# Equivalent hold time of a linear temperature ramp

## 1. What a ramp does to a profile

Let a dopant of concentration $C(x,t)$ diffuse along the depth $x\ge 0$ of a wafer whose absolute temperature $T(t)$ is the same at all depths. Take the diffusivity to be independent of concentration and position, with the Arrhenius form

$$D(T)=D_0\exp\left(-\frac{E}{k_BT}\right).$$

The prefactor $D_0$ and the activation energy $E$ are positive constants, and $k_B$ is Boltzmann's constant. The profile obeys

$$\frac{\partial C}{\partial t}=D\big(T(t)\big)\,\frac{\partial^2C}{\partial x^2}.$$

> **Predict.** Which new time variable removes $D$ from this equation?

Define the diffusion budget $\Theta(t)=\int_0^t D\,dt'$, which has the dimension of an area. Since $d\Theta/dt=D>0$, it can replace $t$, and the chain rule gives

$$\frac{\partial C}{\partial\Theta}=\frac{\partial^2C}{\partial x^2}.\tag{1}$$

Fix the initial profile, and take boundary conditions that contain neither time nor temperature, such as zero flux at the surface and $C\to0$ at great depth. Two temperature histories with the same budget then give the same final profile.

Now let the temperature rise at a constant rate $R>0$ from $T_s$ to $T_0$, so that $dt=dT/R$. The **equivalent hold time** is the time at constant $T_0$ that supplies the budget of this ramp:

$$t_{\rm eq}=\frac{\Theta}{D(T_0)}.$$

To separate the two ends of the ramp, write

$$\Theta=\Theta_0(T_0)-\Theta_0(T_s),\qquad \Theta_0(T)=\frac1R\int_0^T D(T')\,dT'.\tag{2}$$

Both derivations find $t_0=\Theta_0(T_0)/D(T_0)$, the equivalent hold time for a start at absolute zero. Section 5 restores the starting temperature.

## 2. The natural time scale

> **Predict.** Build a time from the rate at which $\ln D$ grows at the top of the ramp. Is $t_0$ longer or shorter than that time?

At the top, $d\ln D/dt=ER/(k_BT_0^2)$. Its reciprocal defines a time $\tau$, and the ratio of thermal energy to activation energy defines a pure number $\varepsilon$:

$$\tau=\frac{k_BT_0^2}{ER}=\frac{\varepsilon T_0}{R},\qquad \varepsilon=\frac{k_BT_0}{E}.$$

The slope $d\ln D/dT=E/(k_BT^2)$ decreases as $T$ rises, so $\ln D$ is concave and lies below its tangent at $T_0$. For $T<T_0$ this means

$$D(T)<D(T_0)\exp\left(-\frac{T_0-T}{R\tau}\right).$$

Inserting the bound in (2) gives $t_0<\tau$. The task is therefore to find the factor, smaller than 1, that multiplies $\tau$.

## 3. Route A: transform the integral and expand it

From (2),

$$t_0=\frac1R\int_0^{T_0}\exp\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right)\right]dT.$$

> **Predict.** Which substitution turns the exponential into $e^{-u}$, and what becomes of $dT$?

Take the exponent itself as the variable:

$$u=\frac{E}{k_B}\left(\frac1T-\frac1{T_0}\right),\qquad T=\frac{T_0}{1+\varepsilon u},\qquad dT=-\frac{\varepsilon T_0\,du}{(1+\varepsilon u)^2}.$$

The top of the ramp maps to $u=0$, and $T\to0$ maps to $u\to\infty$. Reversing the limits absorbs the minus sign, and $\varepsilon T_0/R=\tau$, so

$$t_0=\tau f(\varepsilon),\qquad f(\varepsilon)=\int_0^\infty\frac{e^{-u}}{(1+\varepsilon u)^2}\,du.\tag{3}$$

> **Predict.** Does the binomial series of $(1+\varepsilon u)^{-2}$ converge over the whole range of integration?

It does not: it converges for $u<1/\varepsilon$, while the integral runs to infinity. We therefore use a finite sum with its remainder. For $z\ge0$ and an integer $N\ge1$, the geometric sum gives

$$\frac1{1+z}=\sum_{m=0}^{N}(-z)^m+\frac{(-z)^{N+1}}{1+z}.$$

Differentiate with respect to $z$ and change the sign of both sides:

$$\frac1{(1+z)^2}=\sum_{n=0}^{N-1}(n+1)(-z)^n+(-z)^N\,\frac{N+1+Nz}{(1+z)^2}.\tag{4}$$

> **Predict.** Put $z=\varepsilon u$ and integrate against $e^{-u}$. What replaces the coefficients $1,2,3,\dots$?

Euler's integral $\int_0^\infty u^ne^{-u}\,du=n!$ turns the coefficient $n+1$ into $(n+1)!$. Thus $f=S_N+r_N$, with

$$S_N(\varepsilon)=\sum_{n=0}^{N-1}(-1)^n(n+1)!\,\varepsilon^n,$$

$$r_N=(-\varepsilon)^N\int_0^\infty u^Ne^{-u}\,\frac{N+1+N\varepsilon u}{(1+\varepsilon u)^2}\,du.$$

For $z>0$ we have $0<N+1+Nz<(N+1)(1+z)^2$, so the fraction in the integrand lies between 0 and $N+1$. The integral then lies between 0 and $(N+1)\,N!$, which gives

$$0<(-1)^N r_N<(N+1)!\,\varepsilon^N.\tag{5}$$

The remainder has the sign of the first omitted term and is smaller than that term in magnitude.

## 4. Route B: solve a differential equation for the budget

This route uses nothing from Section 3. Treat the temperature reached so far as the independent variable. The budget grows according to

$$R\,\frac{d\Theta_0}{dT}=D(T),\qquad \Theta_0\to0\ \text{ as }\ T\to0.$$

Put $\eta=k_BT/E$ and define a function $g$ by

$$\Theta_0(T)=D(T)\,\frac{k_BT^2}{ER}\,g(\eta)=\frac{D_0E}{k_BR}\,w(\eta)\,g(\eta),\qquad w=\eta^2e^{-1/\eta}.$$

At the top of the ramp $\eta=\varepsilon$, so $t_0=\tau g(\varepsilon)$.

> **Predict.** Which of $D_0$, $E$ and $R$ remain in the equation for $g(\eta)$?

None remains. With $d/dT=(k_B/E)\,d/d\eta$ and a prime for $d/d\eta$, the growth law becomes $(wg)'=e^{-1/\eta}$. Since $w'=(1+2\eta)e^{-1/\eta}$, any differentiable function $y(\eta)$ satisfies

$$(wy)'=e^{-1/\eta}\,L[y],\qquad L[y]\equiv\eta^2y'+(1+2\eta)\,y.\tag{6}$$

The equation for $g$ is therefore

$$L[g]=\eta^2g'+(1+2\eta)\,g=1.\tag{7}$$

> **Predict.** Try a polynomial $P_N=\sum_{n=0}^{N-1}a_n\eta^n$ in (7). How is $a_n$ related to $a_{n-1}$?

The operator acts on a power as $L[\eta^n]=\eta^n+(n+2)\eta^{n+1}$. Matching the constant term gives $a_0=1$. Matching the power $\eta^n$ for $n\ge1$ gives

$$a_n=-(n+1)\,a_{n-1},\qquad\text{hence}\qquad a_n=(-1)^n(n+1)!.$$

With these coefficients all powers from $\eta$ to $\eta^{N-1}$ cancel, and one term is left over:

$$L[P_N]=1+(N+1)\,a_{N-1}\eta^N=1-a_N\eta^N.$$

> **Predict.** Can you find the sign of the error $\rho_N=g-P_N$ without knowing $g$?

Subtracting the last equation from (7) gives $L[\rho_N]=a_N\eta^N$. By (6),

$$(w\rho_N)'=a_N\eta^Ne^{-1/\eta}.$$

As $\eta\to0$, the product $wg$ vanishes by the initial condition, and $wP_N$ vanishes because $w$ does. So $w\rho_N$ starts from zero, and its derivative has the sign of $a_N$ for every $\eta>0$. By the mean value theorem $w\rho_N$ has that sign too, and so does $\rho_N$, because $w>0$.

To bound its size, compare two successive errors:

$$\rho_N-\rho_{N+1}=a_N\eta^N.$$

The coefficients alternate in sign, so $\rho_N$ and $-\rho_{N+1}$ both have the sign of $a_N$. Their magnitudes add up to $|a_N|\eta^N$, and each is smaller than this sum. At $\eta=\varepsilon$,

$$0<(-1)^N\rho_N<(N+1)!\,\varepsilon^N.$$

The polynomial $P_N$ equals $S_N$, and this bound is (5). The two routes agree in both the coefficients and the error bound.

## 5. The result and its meaning

For a linear ramp from far below $T_0$ up to $T_0$,

$$\boxed{\int D\,dt\sim D(T_0)\,\frac{k_BT_0^2}{ER}\left[1-2\,\frac{k_BT_0}{E}+6\left(\frac{k_BT_0}{E}\right)^2-24\left(\frac{k_BT_0}{E}\right)^3+\cdots\right]}$$

The factor that multiplies $D(T_0)$ is the equivalent hold time. The sign $\sim$ denotes an asymptotic series: for each fixed $N$, the remainder divided by $\varepsilon^{N-1}$ tends to zero as $\varepsilon\to0$, which follows from (5). The alternating sign in (5) also places $f$ between any two successive partial sums, so in particular $1-2\varepsilon<f<1$.

The parameter $\varepsilon$, the only one on which $f$ depends, is varied in the figure to compare the integral (3) with the partial sums $S_1$ to $S_4$. The sums with odd $N$ lie above $f$ and those with even $N$ lie below it, and all of them move away from it as $\varepsilon$ grows. The vertical line marks the worked ramp of Section 7, with $\varepsilon$ = 0.02851, where $S_2$ is only 0.46 % below $f$.

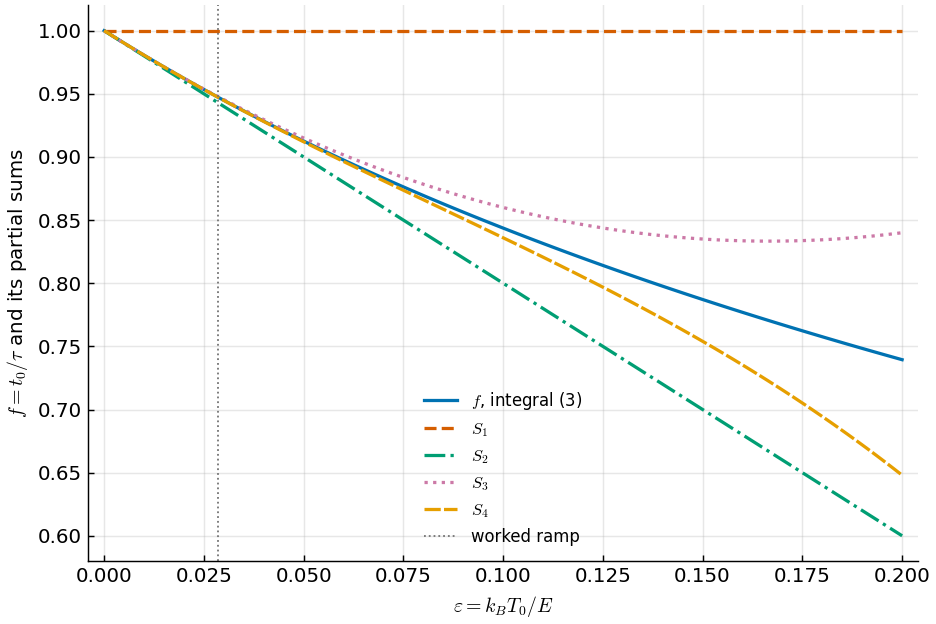

> **Predict.** At fixed $\varepsilon$, do the terms keep shrinking?

The magnitude of term $n+1$ divided by that of term $n$ is $(n+2)\varepsilon$. This ratio grows without bound, so the series diverges for every $\varepsilon>0$. For $\varepsilon<1/2$ the terms first shrink, and they reach their least magnitude at $n_*=\lfloor1/\varepsilon\rfloor-1$, where the brackets denote the integer part. Stopping just before that term makes the bound (5) tightest.

> **Predict.** How far below $T_0$ must the ramp start to count as "far below"?

Apply (3) to both terms of (2), with $\varepsilon_s=k_BT_s/E$:

$$t_{\rm eq}=\tau f(\varepsilon)\,(1-\delta),\qquad \delta=\left(\frac{T_s}{T_0}\right)^2e^{-u_s}\,\frac{f(\varepsilon_s)}{f(\varepsilon)},\qquad u_s=\frac{T_0-T_s}{\varepsilon T_s}.\tag{8}$$

Here $\delta=\Theta_0(T_s)/\Theta_0(T_0)$ is the share of the budget lost by starting at $T_s$. For $\varepsilon<1/2$ the bounds on $f$ give

$$\delta<\left(\frac{T_s}{T_0}\right)^2\frac{e^{-u_s}}{1-2\varepsilon}.\tag{9}$$

"Far below" thus means $u_s\gg1$, and $T_0-T_s\gg R\tau$ is sufficient for that. At a fixed ratio $T_s/T_0<1$, the bound (9) vanishes faster than any power of $\varepsilon$. The starting temperature therefore changes no coefficient of the asymptotic series.

## 6. What each route assumes

**Both routes** take $D_0$, $E$ and $R$ to be constant between $T_s$ and $T_0$. The extension down to absolute zero is a mathematical device, since the part below $T_s$ cancels in (2). Reading $t_{\rm eq}$ as the hold that reproduces the profile is justified under the premises of Section 1: a fixed initial profile, uniform temperature, a diffusivity independent of concentration and position, and boundary conditions free of time and temperature.

**Route A** needs a monotonic ramp, so that $u$ can replace $t$, and a constant rate, so that $1/R$ leaves the integral. Its tools are the finite identity (4) and Euler's integral. It interchanges no infinite sum with an integral. The starting point enters as a limit of integration, and a start at $T_s$ cuts (3) off at $u=u_s$.

**Route B** needs a differentiable budget and a constant rate, so that $R$ drops out of (7). Its tools are a recursion and the mean value theorem, and it evaluates no integral. The starting point enters as the initial condition. The recursion cannot supply that condition, because $L[1/w]=0$ and any multiple of $1/w$ can be added to a solution of (7). Such a term adds a constant to the budget, and the constant $-\Theta_0(T_s)$ reproduces (8).

Neither route assumes a small $\varepsilon$ to prove (5). A small $\varepsilon$ is what makes that bound tight after a few terms.

## 7. A worked ramp

Consider an anneal of arsenic in silicon, ramped at 100 K/s from 300 K to 1050 °C, which is 1323.15 K. Represent the arsenic by a model dopant with an assumed activation energy of 4 eV and an assumed prefactor of 20 cm²/s. The numbers below belong to this model.

> **Predict.** The ramp lasts 10.2 s. What fraction of that time is its equivalent hold time?

The small parameter is $\varepsilon$ = 0.02851. The temperature scale $R\tau$ is 37.7 K, so $\tau$ = 0.3772 s. Numerical integration of (3) gives $f$ = 0.947377, against which the partial sums compare as follows.

| Terms $N$ | $S_N$ | $\tau S_N$ (s) | Remainder $f-S_N$ | Bound $(N+1)!\,\varepsilon^N$ |
|---|---|---|---|---|
| 1 | 1 | 0.37716 | −0.0526 | 0.0570 |
| 2 | 0.942990 | 0.35566 | 0.00439 | 0.00488 |
| 3 | 0.947865 | 0.35750 | −4.88 × 10⁻⁴ | 5.56 × 10⁻⁴ |
| 4 | 0.947309 | 0.35729 | 6.79 × 10⁻⁵ | 7.92 × 10⁻⁵ |

The remainders alternate in sign, and each is smaller in magnitude than its bound. The least term has index $n_*$ = 34 and magnitude 3.0 × 10⁻¹³.

The bound (9) on $\delta$ is 6.0 × 10⁻⁵⁴. The equivalent hold time is **0.357 s**, or 3.49 % of the duration of the ramp. The leading term $\tau$ alone overestimates it by 5.55 %. By (8), starting at 900 °C instead would remove 0.89 % of the budget.

The model diffusivity at the top is 1.16 × 10⁻¹⁴ cm²/s, so the budget is $\Theta$ = 0.415 nm². For a surface with zero flux, (1) has the Gaussian solution

$$C\propto\frac1\sigma\exp\left(-\frac{x^2}{2\sigma^2}\right),\qquad \sigma^2=\sigma_0^2+2\Theta.$$

An assumed initial width $\sigma_0$ of 2 nm grows to 2.20 nm during the ramp.

> **Predict.** Add a hold of 1 s at the top, followed by linear cooling at 50 K/s back to $T_s$. What is the total equivalent time?

Budgets add, because they are integrals over time. Cooling at a rate of magnitude $R_c$ passes through the same temperatures as heating, so it contributes $t_{\rm eq}R/R_c$, here 0.715 s. With a hold of length $t_h$,

$$t_{\rm total}=t_h+t_{\rm eq}\left(1+\frac{R}{R_c}\right).$$

The whole cycle equals a hold of 2.07 s at 1050 °C, and it widens the model profile to 2.97 nm.